# Why does the (100) magnetic reflection of MnF₂ appear when the spins lie along c?

**Question.** I am trying to understand magnetic neutron diffraction from MnF₂ with its spins along $c$. My notes say that the amplitude is $p\,\mathbf M_\perp(\mathbf Q)$ with $p=$ 2.695 fm per Bohr magneton, and that a collinear structure gives an intensity proportional to $|F_M|^2\sin^2\alpha$. Where do the projection and the value of $p$ come from? What does (100) tell me about the spin direction? And why does a powder with cubic symmetry hide that direction?

---

**Answer.** The five problems below build the result in order, each with its solution.

**Conventions.** SI units are used. The scattering vector is $\mathbf Q=\mathbf k_i-\mathbf k_f$, hats denote unit vectors, and
$$\mathbf M(\mathbf Q)=\int \mathbf M(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r .$$
The magnetisation $\mathbf M(\mathbf r)$ is static and represents all electronic currents and spins of a finite sample. Scattering is elastic, $k_f=k_i$, and is treated in the first Born approximation. The neutron beam is unpolarised.

## Problem 1: Which part of the magnetisation makes the field?

Find the Fourier transform of the magnetic field $\mathbf B(\mathbf r)$ for $\mathbf Q\neq0$.

**Solution.** Magnetostatics gives
$$\nabla\cdot\mathbf B=0,\qquad \nabla\times(\mathbf B/\mu_0-\mathbf M)=0 .$$
Integration by parts turns $\nabla$ into $-i\mathbf Q$, so
$$\mathbf Q\cdot\mathbf B(\mathbf Q)=0,\qquad \mathbf Q\times[\mathbf B(\mathbf Q)/\mu_0-\mathbf M(\mathbf Q)]=0 .$$
The second equation says that $\mathbf B/\mu_0$ and $\mathbf M$ differ by a vector along $\mathbf Q$. The first fixes the length of that vector:
$$\mathbf B(\mathbf Q)=\mu_0\mathbf M_\perp(\mathbf Q),$$
$$\mathbf M_\perp=\mathbf M-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf M)=\hat{\mathbf Q}\times(\mathbf M\times\hat{\mathbf Q}).$$

The field of a point dipole $\mathbf m=m\hat{\mathbf z}$ gives a check in real space. Its $z$ component is
$$B_z=\frac{\mu_0m}{4\pi}\,\frac{2P_2(\cos\theta)}{r^3}+\frac23\mu_0m\,\delta(\mathbf r),$$
where the angular integral is done first near the origin. Let $\beta$ be the angle between $\mathbf Q$ and $\mathbf m$. The angular integral of $P_2(\cos\theta)e^{i\mathbf Q\cdot\mathbf r}$ is $-4\pi j_2(Qr)P_2(\cos\beta)$, and
$$\int_0^\infty \frac{j_2(x)}{x}\,dx=\left[-\frac{j_1(x)}{x}\right]_0^\infty=\frac13 .$$
The two parts therefore add to
$$B_z(\mathbf Q)=\mu_0m\left[\frac23-\frac23P_2(\cos\beta)\right]=\mu_0m\sin^2\beta ,$$
which is the $z$ component of $\mu_0\mathbf m_\perp$. For $\mathbf Q\parallel\mathbf m$ the contact term and the dipolar term cancel.

## Problem 2: What is the scattering length per Bohr magneton?

The neutron moment is $\boldsymbol\mu_n=-\gamma\mu_N\boldsymbol\sigma$ with $\gamma=$ 1.913. Find the magnetic scattering length and the cross-section for an unpolarised beam.

**Solution.** The interaction is $V=-\boldsymbol\mu_n\cdot\mathbf B=\gamma\mu_N\,\boldsymbol\sigma\cdot\mathbf B$. Measure the magnetisation in Bohr magnetons, $\mathbf m(\mathbf Q)=\mathbf M(\mathbf Q)/\mu_B$. Problem 1 then gives
$$V(\mathbf Q)=\gamma\mu_N\mu_0\mu_B\,\boldsymbol\sigma\cdot\mathbf m_\perp(\mathbf Q).$$
The scattering length $b$ is defined by $V(\mathbf Q)=(2\pi\hbar^2/m_n)\,b$. With $\mu_N=e\hbar/2m_p$, $\mu_B=e\hbar/2m_e$ and the classical electron radius $r_0=\mu_0e^2/4\pi m_e$,
$$b=\frac{m_n}{2\pi\hbar^2}\gamma\mu_N\mu_0\mu_B\,\boldsymbol\sigma\cdot\mathbf m_\perp
=\frac{m_n}{m_p}\,\frac{\gamma r_0}{2}\,\boldsymbol\sigma\cdot\mathbf m_\perp .$$
Setting $m_n/m_p=1$, which changes the prefactor by 0.14 percent, gives
$$b=p\,\boldsymbol\sigma\cdot\mathbf m_\perp,\qquad p=\frac{\gamma r_0}{2}.$$
The value is $p=$ 2.695 fm per Bohr magneton.

Now add a spin-independent nuclear scattering length $b_N$. Averaging over the initial neutron spin and summing over the final one gives
$$\frac{d\sigma}{d\Omega}=\frac12\mathrm{Tr}\left[(b_N+p\,\boldsymbol\sigma\cdot\mathbf m_\perp)^\dagger(b_N+p\,\boldsymbol\sigma\cdot\mathbf m_\perp)\right]
=|b_N|^2+p^2|\mathbf m_\perp|^2 .$$
The cross terms vanish because the Pauli matrices are traceless. The nuclear and magnetic intensities add without interference.

## Problem 3: Where does $|F_M|^2\sin^2\alpha$ come from?

A crystal has $N$ magnetic unit cells of volume $v_0$. All moments lie along $\pm\hat{\mathbf u}$, and the ions are fixed at their sites. Find the magnetic Bragg intensity.

**Solution.** Let atom $d$ of the cell sit at $\mathbf d$ and carry the signed moment $\mu_d$, counted in Bohr magnetons. Its form factor $f_d(\mathbf Q)$ is the transform of its moment density, normalised to $f_d(0)=1$. Then
$$\mathbf m(\mathbf Q)=\hat{\mathbf u}\,F_M(\mathbf Q)\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R},\qquad
F_M(\mathbf Q)=\sum_d\mu_df_d(\mathbf Q)e^{i\mathbf Q\cdot\mathbf d}.$$

For the projection, let $\alpha$ be the angle between $\mathbf Q$ and $\hat{\mathbf u}$:
$$|\hat{\mathbf u}_\perp|^2=1-(\hat{\mathbf Q}\cdot\hat{\mathbf u})^2=\sin^2\alpha .$$

For the lattice sum, take $N=N_1N_2N_3$ cells with edges $\mathbf a_i$ and put $x_i=\mathbf Q\cdot\mathbf a_i$. Each direction contributes
$$\left|\sum_{n=0}^{N_i-1}e^{inx_i}\right|^2=\frac{\sin^2(N_ix_i/2)}{\sin^2(x_i/2)} .$$
Its integral over one period is $2\pi N_i$, since the terms with equal $n$ survive. This is the Fejér kernel, so for large $N_i$ it acts as $2\pi N_i\sum_{h}\delta(x_i-2\pi h)$. The Jacobian $d^3x=v_0\,d^3Q$ then yields
$$\frac{d\sigma}{d\Omega}=N\frac{(2\pi)^3}{v_0}\,p^2\sum_{\mathbf G}|F_M(\mathbf G)|^2\sin^2\alpha_{\mathbf G}\;\delta(\mathbf Q-\mathbf G),$$
where $\mathbf G$ runs over the reciprocal lattice of the magnetic cell.

The two factors have separate roles. $F_M$ contains the arrangement of up and down moments, and $\sin^2\alpha$ contains their common axis.

## Problem 4: What survives in a powder?

In a powder of randomly oriented grains, reflections of equal $|\mathbf G|$ fall on one ring. Average $\sin^2\alpha$ over a set of equivalent reflections. Here "equivalent" means related by the configurational symmetry, that is, the rotations that leave $|F_M|^2$ unchanged when the moments are treated as mere plus and minus signs.

**Solution.** Define $T_{ij}=\langle\hat G_i\hat G_j\rangle$ over the set. Then
$$\langle\sin^2\alpha\rangle=1-\hat{\mathbf u}^{T}T\hat{\mathbf u},\qquad \mathrm{Tr}\,T=1 .$$
Each rotation $R$ of the symmetry group maps the set onto itself, so $T=RTR^{T}$.

*Cubic.* Twofold rotations about the cube axes reverse the signs of off-diagonal elements, which must therefore vanish. The threefold rotation about [111] permutes $x,y,z$ and makes the diagonal elements equal. Hence $T_{ij}=\delta_{ij}/3$ and
$$\langle\sin^2\alpha\rangle=\frac23\quad\text{for every }\hat{\mathbf u}.$$
If several inequivalent sets share a ring, each carries this same factor. The magnetic ring intensities thus contain no information on $\hat{\mathbf u}$ when $|F_M|^2$ does not depend on $\hat{\mathbf u}$.

*Tetragonal.* The fourfold rotation about $c$ gives $T_{xx}=T_{yy}$ and removes the off-diagonal elements. Let $\varphi$ be the angle between $\hat{\mathbf u}$ and $c$, and write $\zeta=\hat G_z^2$. Then
$$\langle\sin^2\alpha\rangle=1-\zeta\cos^2\varphi-\frac{1-\zeta}{2}\sin^2\varphi .$$
The tilt $\varphi$ from the $c$ axis enters, while the azimuth about $c$ does not.

## Problem 5: The (100) reflection of MnF₂

Apply the result to MnF₂ with spins along $c$. Use this assumed model:

- The cell is tetragonal with $a=$ 4.9 Å and $c=$ 3.3 Å.
- Mn sits at $(0,0,0)$ and $(\frac12,\frac12,\frac12)$ with antiparallel moments of $\mu=$ 5 Bohr magnetons.
- F sits at $\pm(w,w,0)$ and $(\frac12\pm w,\frac12\mp w,\frac12)$.
- The moment density of each Mn is a spherical Gaussian with standard deviation $s=$ 0.35 Å along each axis.

Find the nuclear and magnetic contributions at (100), and decide what they say about the spin axis.

**Solution.**

*Nuclear part.* With mean scattering lengths $b_{\rm Mn}$ and $b_{\rm F}$,
$$F_N(100)=b_{\rm Mn}(1+e^{i\pi})+b_{\rm F}\,(2\cos2\pi w)(1+e^{i\pi})=0 .$$
The body-centre Mn cancels the corner Mn, and the two pairs of F cancel each other for any $w$. In this model the (100) Bragg peak is purely magnetic.

*Magnetic part.* The opposite moment supplies a second minus sign:
$$F_M(100)=\mu f(1-e^{i\pi})=2\mu f .$$
The two Mn ions now add in phase. The Gaussian density gives $f=e^{-G^2s^2/2}$. At $G=2\pi/a=$ 1.28 Å⁻¹ this is $f=$ 0.904.

*Projection.* The vector $\mathbf G$ points along $a$ and the spins along $c$, so $\alpha=90^\circ$ and $\sin^2\alpha=1$. The whole moment contributes:
$$p\,|F_M|\sin\alpha=2p\mu f .$$
For the model this is 24.4 fm per cell. Its square, the factor $p^2|F_M|^2\sin^2\alpha$ in the Bragg formula, is 594 fm² per cell.

*What (100) says about the axis.* For a general axis, $\sin^2\alpha=1-\hat u_x^2$. The peak would vanish for spins along $a$, but it has full strength for any axis in the $b$–$c$ plane. The full strength of (100) therefore establishes that the spins are perpendicular to $a$, and a second reflection is needed to single out $c$.

That reflection is (001). There $F_M=2\mu f(2\pi/c)$ is nonzero, while $\alpha=0$ for spins along $c$, so the magnetic intensity is zero. The nuclear sum also vanishes, because the atoms at height $\frac12$ cancel those at height 0. An axis tilted by $\varphi$ from $c$ would give (001) the factor $\sin^2\varphi$. The absence of (001) thus fixes $\varphi=0$.

*The same test in a powder.* The tetragonal formula gives these factors:

| Ring | $\zeta$ | $\langle\sin^2\alpha\rangle$ | Spins along $c$ | Spins in the basal plane |
|---|---|---|---|---|
| {100} | 0 | $1-\frac12\sin^2\varphi$ | 1 | 1/2 |
| {001} | 1 | $\sin^2\varphi$ | 0 | 1 |

The rings lie at different $|\mathbf G|$, 1.28 and 1.90 Å⁻¹ in the model, so the powder reveals the tilt from $c$.

Now set $c=a$ and consider the magnetic scattering of the Mn ions alone. Their pattern of plus and minus signs becomes cubic, and the two rings merge. Four reflections of type {100} and two of type {001} then average to
$$\frac{4\left(1-\frac12\sin^2\varphi\right)+2\sin^2\varphi}{6}=\frac23 .$$
The loss of (100) intensity on tilting the spins is compensated by the gain at (001), and the spin direction disappears from the ring.

Merging the rings averages the {100} and {001} factors with weights 4 and 2, and the plot shows both factors and this average against the tilt $\varphi$. The {100} factor falls and the {001} factor rises as the spins tilt away from $c$, while the average stays at 2/3. All three curves meet at $\varphi=$ 54.7°, where the separate rings also have the cubic value.

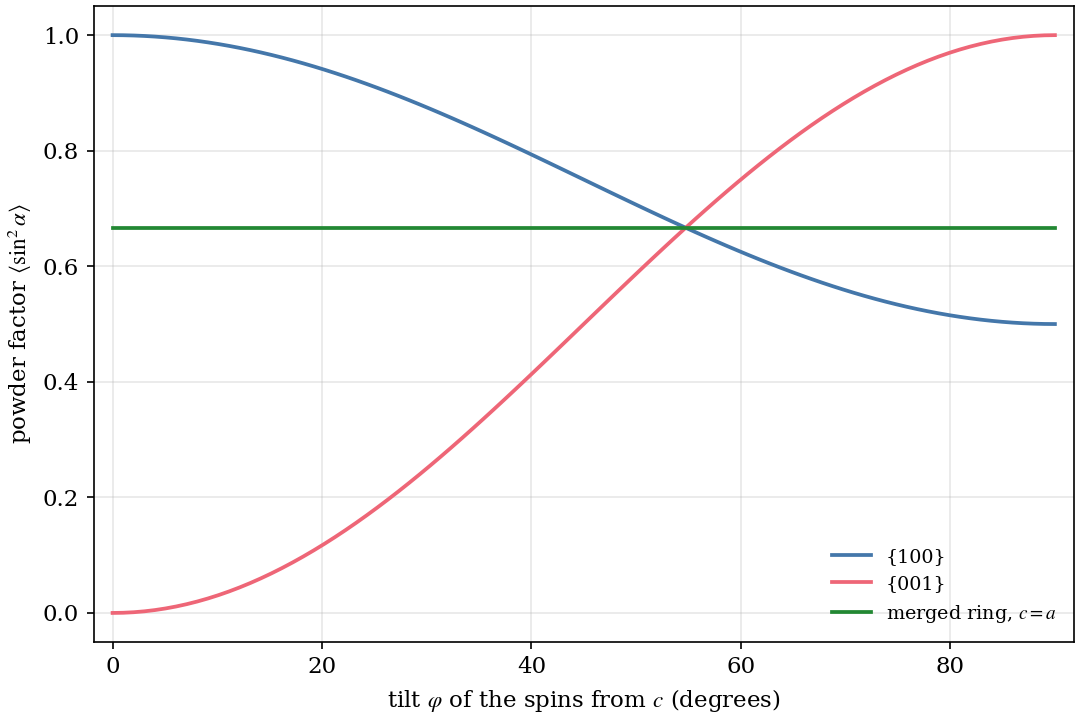

